Fine structure of Li²⁺ at n = 3, derived twice

The system is one electron bound to a fixed point charge Z, with Z = 3 for Li²⁺. Units have ħ = c = 1, so an energy written m means mc². The fine-structure constant is α, and a = Zα. The potential energy is V = −a/r. A state has orbital quantum number l, total angular momentum j and principal quantum number n; also k = j + 1/2.

The Dirac Hamiltonian is

H = βm + V + O, with O = ρ σ·p.

Here β is +1 on the upper two components and −1 on the lower two, while ρ exchanges the two halves. Both square to 1, they anticommute, and both commute with the Pauli matrices σ. The goal is the shift of each level from the nonrelativistic energy E₀ = −ma²/(2n²), with the rest energy m removed:

ΔE = −(ma⁴/2n⁴) [n/(j + 1/2) − 3/4].

Keep a pencil ready. At each "Predict", cover the lines below it.

ROUTE A. The Foldy-Wouthuysen Hamiltonian

Step A1. Remove the coupling between the halves

An operator is called even if it commutes with β and odd if it anticommutes. O is odd and V is even. Take S = βO/(2m), which is anti-Hermitian, so exp(S) is unitary. Then

exp(S) H exp(−S) = H + [S,H] + (1/2)[S,[S,H]] + …

Predict: what is [S, βm], and why was this S chosen?

It is −O, which cancels the odd term in H. The other commutators needed are

[S,O] = βO²/m,
[S,[S,O]] = −O³/m²,
[S,[S,[S,O]]] = −βO⁴/m³,
[S,[S,V]] = −[O,[O,V]]/(4m²).

Collect the even terms. The coefficient of βO²/m is 1 − 1/2 = 1/2. The coefficient of βO⁴/m³ is −1/6 + 1/24 = −1/8. Hence

H_even = β(m + O²/2m − O⁴/8m³) + V − [O,[O,V]]/(8m²).

For the orders, count p as ma, r as 1/(ma) and V as ma². The odd remainder, β[O,V]/(2m) − O³/(3m²), is then of order ma³. Removing it by further rotations changes the even part by its square divided by m, which is of order ma⁶. The even terms left out of the series are also of order ma⁶ in this counting.

Step A2. Read off the three corrections

Since (σ·p)² = p², O² = p² and O⁴ = p⁴. For the double commutator, start from [σ·p, V] = −iσ·∇V and use σᵢσⱼ = δᵢⱼ + iεᵢⱼₖσₖ:

[O,[O,V]] = −∇²V − 2σ·(∇V × p).

Predict: put in V = −a/r. Which of the two terms acts at a single point?

The first does, because ∇²V = 4πa δ³(r). In the second, ∇V = a r̂/r², so σ·(∇V × p) = (a/r³) σ·L = (2a/r³) L·s, where s = σ/2 is the spin. On the upper components,

H = m + p²/2m − a/r − p⁴/(8m³) + (πa/2m²) δ³(r) + (a/2m²) L·s/r³.

The last three terms are the mass-velocity, Darwin and spin-orbit terms. Each commutes with L², J² and J_z. They are therefore diagonal in the states labelled l, j, m_j within a level n, and first-order shifts are plain expectation values.

Step A3. Find the radial averages

Write the radial function as u(r)/r with u normalised. It obeys

u″ = 2m(U − E₀)u, U = l(l+1)/(2mr²) − a/r.

The energy is E₀ = −ma²/(2n²) with n = n_r + l + 1, where n_r counts radial nodes. The Hellmann-Feynman theorem equates the derivative of E₀ with the average derivative of the radial Hamiltonian. Differentiating with respect to a gives

⟨1/r⟩ = ma/n².

Differentiating with respect to l at fixed n_r gives ma²/n³ = (2l+1)⟨1/r²⟩/(2m), so

⟨1/r²⟩ = (ma)²/[n³(l + 1/2)].

Next multiply the radial equation by 2u′ and integrate over all r. The boundary terms containing u² vanish, leaving

u′(0)² = 2m⟨dU/dr⟩ = 2m[a⟨1/r²⟩ − l(l+1)⟨1/r³⟩/m],

where the last term is absent for l = 0.

Predict: u starts as r^(l+1). What does this one identity say for l ≥ 1, and what for l = 0?

For l ≥ 1 the left side is zero, so

⟨1/r³⟩ = (ma)³/[n³ l(l + 1/2)(l + 1)].

For l = 0 it gives u′(0)² = 4(ma)³/n³. Dividing by 4π for the angular part,

|ψ(0)|² = (ma)³/(πn³).

Step A4. Evaluate the three shifts

Mass-velocity. On an unperturbed state p²/2m = E₀ + a/r, so ⟨p⁴⟩ = 4m²⟨(E₀ + a/r)²⟩ and

E_mv = −(1/2m)[E₀² + 2E₀a⟨1/r⟩ + a²⟨1/r²⟩]
     = −(ma⁴/2n⁴)[n/(l + 1/2) − 3/4].

Darwin. For l ≥ 1 the wavefunction vanishes at the origin and so does the shift. For l = 0,

E_D = (πa/2m²)|ψ(0)|² = ma⁴/(2n³).

Spin-orbit. L·s = [j(j+1) − l(l+1) − 3/4]/2 equals l/2 for j = l + 1/2 and −(l+1)/2 for j = l − 1/2. Thus for l ≥ 1

E_so = +ma⁴/[4n³(l + 1/2)(l + 1)] for j = l + 1/2,
E_so = −ma⁴/[4n³ l(l + 1/2)] for j = l − 1/2.

For l = 0, L annihilates the state and E_so = 0.

Step A5. Add them

Predict: each single shift depends on l. Will the sum?

Set aside the common piece 3ma⁴/(8n⁴) from the mass-velocity term. The rest is −(ma⁴/2n³) times a bracket:

j = l + 1/2, l ≥ 1: 1/(l + 1/2) − 1/[2(l + 1/2)(l + 1)] = 1/(l + 1)
j = l − 1/2: 1/(l + 1/2) + 1/[2l(l + 1/2)] = 1/l
l = 0: 2 − 1 = 1

In all three cases the bracket is 1/(j + 1/2). Restoring the common piece,

ΔE = −(ma⁴/2n⁴)[n/(j + 1/2) − 3/4].

Step A6. Put in Li²⁺ at n = 3

The energy mc²(Zα)⁴/(2n⁴) is 0.7245 meV. The separate shifts, in meV, are:

state | mass-velocity | Darwin | spin-orbit | sum
3s, j = 1/2 | −3.80 | 2.17 | 0 | −1.63
3p, j = 1/2 | −0.906 | 0 | −0.725 | −1.63
3p, j = 3/2 | −0.906 | 0 | 0.362 | −0.543
3d, j = 3/2 | −0.326 | 0 | −0.217 | −0.543
3d, j = 5/2 | −0.326 | 0 | 0.145 | −0.181

Five pairs (l, j) give three energies. The gap from j = 1/2 to j = 3/2 is 1.09 meV, and that from j = 3/2 to j = 5/2 is 0.362 meV. Their ratio is 3 : 1, because the brackets in ΔE are 9/4, 3/4 and 1/4.

ROUTE B. Solve the Dirac equation, then expand

This route uses neither the transformed Hamiltonian nor perturbation theory.

Step B1. Obtain a second-order equation

Let χ₊ and χ₋ be the two-component parts of the wavefunction with ρ = +1 and ρ = −1. Since β exchanges them, Hψ = Eψ reads

(E − V − σ·p)χ₊ = mχ₋,
(E − V + σ·p)χ₋ = mχ₊.

Predict: eliminate χ₋. Which extra term appears because σ·p and V do not commute?

The term is [σ·p, −V] = iσ·∇V = iaσ_r/r², where σ_r = σ·r̂. Therefore

[(E + a/r)² − p² + iaσ_r/r² − m²]χ₊ = 0.

Conversely, any solution χ₊ defines χ₋ through the first equation of the pair, and the second then holds. No spurious energies enter, provided both parts are square-integrable.

Step B2. Diagonalise the 1/r² term

Separating p² into radial and angular parts, the coefficient of 1/r² is

M = L² − a² − iaσ_r.

Let K = 1 + σ·L. It equals k for l = j − 1/2 and −k for l = j + 1/2, so K² = k² and L² = K² − K. The operator σ_r conserves j and reverses parity, so it exchanges the two values of l and anticommutes with K. Also σ_r² = 1. Define Γ = K + iaσ_r.

Predict: what is Γ²?

The cross terms cancel, leaving Γ² = k² − a². With γ = √(k² − a²), Γ has eigenvalues ±γ, and

M = Γ² − Γ = Γ(Γ − 1).

Thus M = λ(λ + 1), with λ = γ − 1 for Γ = γ and λ = γ for Γ = −γ. With χ₊ proportional to u(r)/r, the radial equation is

−u″ + λ(λ + 1)u/r² − 2Eau/r = −(m² − E²)u.

This is a nonrelativistic Coulomb equation with λ in place of l.

Step B3. Choose the behaviour at the origin

Near r = 0, χ₊ behaves as r^s with s = λ or s = −λ − 1. From σ·p = −iσ_r[∂/∂r + (1 − K)/r], the leading part of mχ₋ is

(iσ_r/r)(s + 1 − Γ)χ₊.

For Γ = −γ, the choice s = −γ − 1 makes χ₊ itself non-square-integrable when γ > 1/2. For Γ = γ, the choice s = −γ gives χ₋ a part r^(−γ−1), which is not square-integrable either. With s = λ both parts are square-integrable at the origin: χ₊ behaves as r^λ, χ₋ is no more singular than r^(λ−1), and λ ≥ γ − 1 > −1/2 when γ > 1/2. So s = λ. The condition γ > 1/2 holds here, the smallest γ being 0.999760.

Step B4. Quantise the energy

Let κ = √(m² − E²) and u = r^(λ+1) exp(−κr) Σ c_q r^q. Matching powers,

(q + 1)(q + 2λ + 2)c_(q+1) = 2[κ(q + λ + 1) − Ea]c_q.

Predict: what happens if the series never ends?

Then c_(q+1)/c_q tends to 2κ/q, so u grows as exp(κr) up to a power of r and cannot be normalised. The series must end at some q = n_r, which requires

Ea = κN, N = n_r + λ + 1.

This makes E positive. Squaring and solving,

E = m/√(1 + a²/N²).

For λ = γ − 1, N = n_r + γ; for λ = γ, N = n_r + 1 + γ. Both have the form N = n − k + γ with integer n ≥ k. There is one solution for n = k and there are two for n > k, for each j and m_j. This matches the count of values l = j ± 1/2 that satisfy l ≤ n − 1.

Step B5. Expand in a²

Predict: through which quantity does j enter the energy?

It enters through k − γ = a²/(2k) + O(a⁴). Hence

1/N² = 1/n² + a²/(n³k) + O(a⁴).

Insert this in E = m[1 − a²/(2N²) + 3a⁴/(8N⁴) + O(a⁶)]:

E = m − ma²/(2n²) − ma⁴/(2n³k) + 3ma⁴/(8n⁴) + O(ma⁶).

The second term is E₀. The two fourth-order terms combine into

ΔE = −(ma⁴/2n⁴)[n/(j + 1/2) − 3/4],

the result of Route A.

For Li²⁺ at n = 3, compare this with E − m − E₀ from the unexpanded formula, in meV:

j | fourth-order ΔE | unexpanded
1/2 | −1.6302 | −1.6305
3/2 | −0.54339 | −0.54343
5/2 | −0.18113 | −0.18114

In each row the two values differ by less than a thousandth of the shift.

The plot below shows the unexpanded shift E − m − E₀ divided by the fourth-order ΔE as the nuclear charge Z varies, with n = 3 held fixed. All three ratios start close to 1 and rise with Z, so the fourth-order formula increasingly underestimates the size of the shift. The departure is largest for j = 1/2 and smallest for j = 5/2.

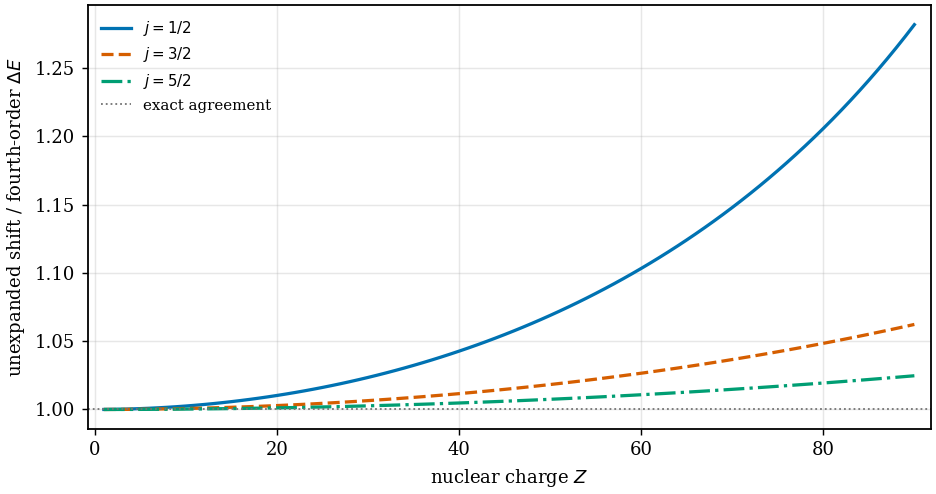

WHAT EACH ROUTE ASSUMES

Both routes assume the Dirac Hamiltonian for a single electron, a nucleus that is a fixed point charge without a magnetic moment, and a static Coulomb potential with no radiative corrections. The numbers for Li²⁺ belong to this model.

Route A also assumes a ≪ 1, the power counting of Step A1, and first-order perturbation theory on the nonrelativistic states. It identifies the separate mass-velocity, Darwin and spin-orbit contributions.

Route B assumes square-integrable solutions and γ > 1/2 for its closed energy formula. It needs small a at Step B5, where that formula is expanded. It gives the total shift and shows directly that the energy depends on n and j alone.